# Failure distribution with residual time and competing breakdown spots

## 1. Premises and conventions

An SRAM array has $N$ nominally identical cells under constant voltage and temperature. Time $t$ runs from the start of stress. A breakdown spot in a gate dielectric passes through two stages: it nucleates, then degrades for a residual time until it is fatal.

- **P1.** In each cell, spots nucleate as a Poisson process with rate $h_c(t)$, integrable from $0$ to any finite $t$. Cells are independent.
- **P2.** Each spot has a residual time $s$, counted from its own nucleation, with distribution function $G(s)$, density $g(s)=G'(s)$ and $G(0)=0$. Residual times are independent of each other, of the nucleation times and of the array area.
- **P3.** The array fails when the first of its spots completes its residual time. There is no repair and no redundancy, and the summed leakage of several incomplete spots is not a failure criterion.

$F(t)$ is the probability that the array has failed by time $t$. The Weibull plot shows $\ln[-\ln(1-F)]$ against $\ln t$, and "slope" means the local slope of that plot.

A sum of independent Poisson processes is a Poisson process whose rate is the sum of the rates. The array therefore nucleates spots at the rate

$$h(t)=N\,h_c(t),\qquad H(t)=\int_0^t h(u)\,du .$$

$H(t)$ is the mean number of spots nucleated by time $t$.

## 2. Survival with competing spots

Fix $t$ with $H(t)>0$. The number $n$ of spots nucleated by $t$ has the Poisson probability $e^{-H}H^n/n!$, with $H=H(t)$.

Given $n$, the unordered nucleation times of a Poisson process are independent, each with density $h(u)/H(t)$ on $0<u<t$. A spot born at $u$ has completed by $t$ with probability $G(t-u)$. Averaging over $u$ gives the completion probability of one spot:

$$p(t)=\frac{1}{H(t)}\int_0^t h(u)\,G(t-u)\,du .$$

The array survives if none of the $n$ spots has completed. By P2 this has probability $(1-p)^n$. Summing over $n$:

$$1-F(t)=\sum_{n=0}^{\infty}e^{-H}\frac{H^n}{n!}(1-p)^n=e^{-H}e^{H(1-p)}=e^{-Hp}.$$

Hence

$$\boxed{-\ln[1-F(t)]=M(t)=\int_0^t h(u)\,G(t-u)\,du}$$

$M(t)$ is the mean number of completed spots. Integration by parts, with $H(0)=G(0)=0$, gives the equivalent form

$$M(t)=\int_0^t g(s)\,H(t-s)\,ds .$$

## 3. Area scaling

Insert $h=Nh_c$:

$$M(t)=N\int_0^t h_c(u)\,G(t-u)\,du .$$

At fixed cell design the dielectric area $A$ is proportional to $N$, and $G$ does not depend on $A$. So $-\ln(1-F)\propto A$ at every $t$. Multiplying the area by $k$ shifts the whole Weibull plot upward by $\ln k$, whatever the shapes of $h_c$ and $G$.

## 4. Weibull forms

Now take, with positive parameters,

$$H(t)=\left(\frac{t}{\tau_1}\right)^{b_1},\qquad G(s)=1-\exp\!\left[-\left(\frac{s}{\tau_2}\right)^{b_2}\right].$$

Here $\tau_1$ belongs to the array. If one cell has the scale $\tau_{1c}$, then $H=N(t/\tau_{1c})^{b_1}$, so

$$\tau_1=\tau_{1c}\,N^{-1/b_1}.$$

The scale $\tau_2$ belongs to a single spot and does not change with $N$.

The rate is $h(u)=b_1u^{b_1-1}/\tau_1^{b_1}$. Substitute $u=tv$:

$$M(t)=H(t)\,J(t),\qquad J(t)=b_1\int_0^1 v^{b_1-1}\,G\big(t(1-v)\big)\,dv .$$

The weight $b_1v^{b_1-1}$ integrates to 1, so $J$ is an average of $G$ and equals the completion probability $p$ of Section 2. Abbreviate

$$x=\left(\frac{t(1-v)}{\tau_2}\right)^{b_2},\qquad X=\left(\frac{t}{\tau_2}\right)^{b_2},\qquad 0\le x\le X,$$

so that $G(t(1-v))=1-e^{-x}$.

## 5. Early times, $t\ll\tau_2$

For $x\ge0$, $1-x\le e^{-x}\le1$. Integrating from $0$ to $x$:

$$x-\frac{x^2}{2}\le 1-e^{-x}\le x .$$

Replacing $1-e^{-x}$ by $x$ in $J$ gives the early form $M_e$:

$$M_e(t)=H(t)\,X\,b_1\int_0^1 v^{b_1-1}(1-v)^{b_2}\,dv .$$

The integral is the Beta function with arguments $b_1$ and $b_2+1$:

$$b_1\,\frac{\Gamma(b_1)\,\Gamma(b_2+1)}{\Gamma(b_1+b_2+1)}=\frac{\Gamma(b_1+1)\,\Gamma(b_2+1)}{\Gamma(b_1+b_2+1)}\equiv C .$$

Therefore

$$\boxed{M_e(t)=\frac{\Gamma(b_1+1)\,\Gamma(b_2+1)}{\Gamma(b_1+b_2+1)}\;\frac{t^{\,b_1+b_2}}{\tau_1^{b_1}\,\tau_2^{b_2}}}$$

The error is bounded. Since $x^2\le Xx$, the inequality above gives

$$M_e\left(1-\frac{X}{2}\right)\le M\le M_e .$$

So $M/M_e\to1$ as $t/\tau_2\to0$. This requires $t\ll\tau_2$; it does not require $t\ll\tau_1$, nor that $F$ be small.

**Scaling of the lifetime.** Let $t_F$ be the time at which a fixed $F$ is reached, and suppose $t_F\ll\tau_2$. Setting $M_e(t_F)=-\ln(1-F)$ with $M_e\propto A\,t^{b_1+b_2}$ gives

$$t_F\propto A^{-1/(b_1+b_2)} .$$

## 6. Late times, $t\gg\tau_2$

For each $v<1$, $G(t(1-v))\to1$ as $t/\tau_2\to\infty$. The integrand of $J$ is bounded by the integrable function $b_1v^{b_1-1}$. Dominated convergence gives $J\to1$, hence

$$\boxed{\frac{M(t)}{(t/\tau_1)^{b_1}}\to1}$$

For $b_1\ge1$ the approach has a simple bound. Using $v^{b_1-1}\le1$ and $y=t(1-v)/\tau_2$:

$$0\le1-\frac{M}{H}=b_1\int_0^1v^{b_1-1}e^{-x}\,dv\le\frac{b_1\tau_2}{t}\int_0^\infty e^{-y^{b_2}}\,dy=\frac{b_1\tau_2}{t}\,\Gamma\!\left(1+\frac{1}{b_2}\right).$$

## 7. The slope at every time

Convergence of $M$ to a power law does not by itself fix the limit of its slope, so the slope is derived separately. Define

$$\beta(t)=\frac{d\ln M}{d\ln t}=b_1+\frac{d\ln J}{d\ln t}.$$

At fixed $v$, $dx/d\ln t=b_2x$, so $d(1-e^{-x})/d\ln t=b_2\,x\,e^{-x}$. Since $xe^{-x}\le1/e$, this derivative is bounded and may be taken under the integral:

$$\beta(t)=b_1+b_2\,\frac{\int_0^1v^{b_1-1}\,x\,e^{-x}\,dv}{\int_0^1v^{b_1-1}\,(1-e^{-x})\,dv}.$$

**Bounds.** The ratio of the two integrands is $x/(e^x-1)$, which lies between 0 and 1 for $x>0$ because $e^x-1>x$. Hence

$$b_1<\beta(t)<b_1+b_2\qquad\text{for all }t>0 .$$

**Early limit.** Let $f(x)=x-(1-x/2)(e^x-1)$. Then $f(0)=f'(0)=0$ and $f''(x)=xe^x/2\ge0$, so $f\ge0$ for $x\ge0$. This means $x/(e^x-1)\ge1-x/2\ge1-X/2$, and

$$\beta(t)\ge b_1+b_2\left(1-\frac{X}{2}\right).$$

Together with the upper bound, $\beta\to b_1+b_2$ as $t/\tau_2\to0$.

**Late limit.** For each $v<1$, $xe^{-x}\to0$ as $t/\tau_2\to\infty$. The numerator's integrand is bounded by $v^{b_1-1}/e$, so the numerator tends to 0 by dominated convergence. The denominator equals $J/b_1$ and tends to $1/b_1$. Hence $\beta\to b_1$.

The Weibull plot therefore starts with slope $b_1+b_2$ and returns to the nucleation slope $b_1$. The crossover is set by $t/\tau_2$ and does not move with area.

## 8. Check in closed form: $b_1=b_2=1$

The convolution is elementary:

$$M(t)=\frac{1}{\tau_1}\int_0^t\left[1-e^{-(t-u)/\tau_2}\right]du=\frac{t-\tau_2\left(1-e^{-t/\tau_2}\right)}{\tau_1}.$$

For $t\ll\tau_2$, expansion of the exponential to second order gives $t^2/(2\tau_1\tau_2)$. This agrees with $C=\Gamma(2)\Gamma(2)/\Gamma(3)=1/2$. For $t\gg\tau_2$ the leading term is $t/\tau_1$, with slope 1.

## 9. What competition adds

Suppose that the first nucleated spot alone were followed. Its nucleation time has density $h(u)e^{-H(u)}$, so it completes by $t$ with probability

$$F_1(t)=\int_0^t h(u)\,e^{-H(u)}\,G(t-u)\,du .$$

Completion of the first spot implies array failure, so $F_1\le F$. Also $e^{-H(u)}\ge e^{-H(t)}$ for $u\le t$, and $M\ge1-e^{-M}=F$. Hence

$$e^{-H(t)}\,F(t)\le F_1(t)\le F(t).$$

The two probabilities agree in ratio when $H(t)\to0$, that is, when even one spot is unlikely.

For large arrays they separate. Since $G(t-u)\le G(t)$ and the density of the first nucleation time integrates to at most 1,

$$F_1(t)\le G(t)$$

for any area. By contrast, $F=1-e^{-M}$ tends to 1 as $A\to\infty$ at fixed $t>0$, because $M\propto A$. A later spot can overtake the first one, and the number of such competitors grows with area.

## 10. Illustration: an SRAM array

Consider a model array of 10⁸ cells operated for $t=$ 10⁸ s. The assumed model parameters are $b_1=$ 1.2, $b_2=$ 1.5, a nucleation scale per cell $\tau_{1c}=$ 10¹⁴ s and a residual-time scale $\tau_2=$ 10⁹ s.

**Nucleation.** The array scale is $\tau_1=\tau_{1c}N^{-1/b_1}=$ 2.15 × 10⁷ s. The mean number of spots nucleated by $t$ is

$$H=(t/\tau_1)^{b_1}=6.31.$$

**Early form.** The expansion parameter is $X=(t/\tau_2)^{b_2}=$ 0.0316, and the Gamma-function factor is $C=$ 0.351. Thus

$$M_e=C\,H\,X=0.0701.$$

**Full convolution.** Numerical integration of Section 4 gives $M=$ 0.0694. The early form is higher by 0.92 %, inside the bound of Section 5. The local slope is $\beta=$ 2.69, compared with the early limit $b_1+b_2=$ 2.70.

The local slope $\beta$ of the Weibull plot is shown against time $t$, with $b_1=$ 1.2, $b_2=$ 1.5 and $\tau_2=$ 10⁹ s held fixed; it does not depend on the number of cells. It stays close to $b_1+b_2$ while $t$ is well below $\tau_2$, then falls smoothly and approaches $b_1$ only well beyond $\tau_2$.

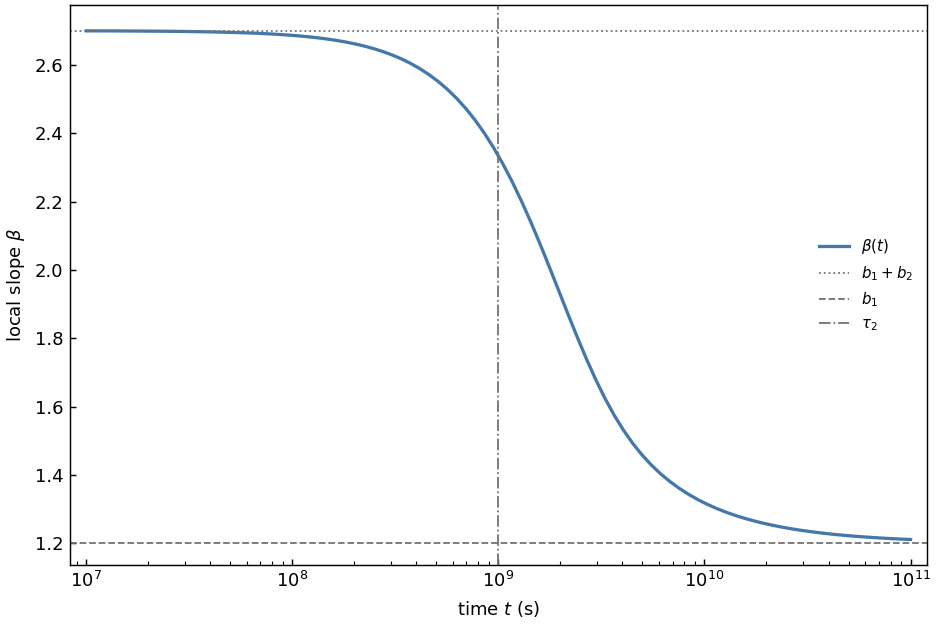

| Quantity at time $t$ | Value |
|---|---|
| Probability that at least one spot has nucleated, $1-e^{-H}$ | 0.998 |
| Completion probability per nucleated spot, $p=M/H$ | 0.0110 |
| Completion probability of the first spot, $F_1$ | 0.0226 |
| Upper bound on $F_1$ for any area, $G(t)$ | 0.0311 |
| Array failure probability, $F=1-e^{-M}$ | 0.0671 |

In this model the residual time lowers the failure probability from 0.998, the value if nucleation itself were fatal, to 0.0671. Following the first spot alone would give 0.0226, which is too low by a factor of 2.96; the difference is the contribution of the competing spots.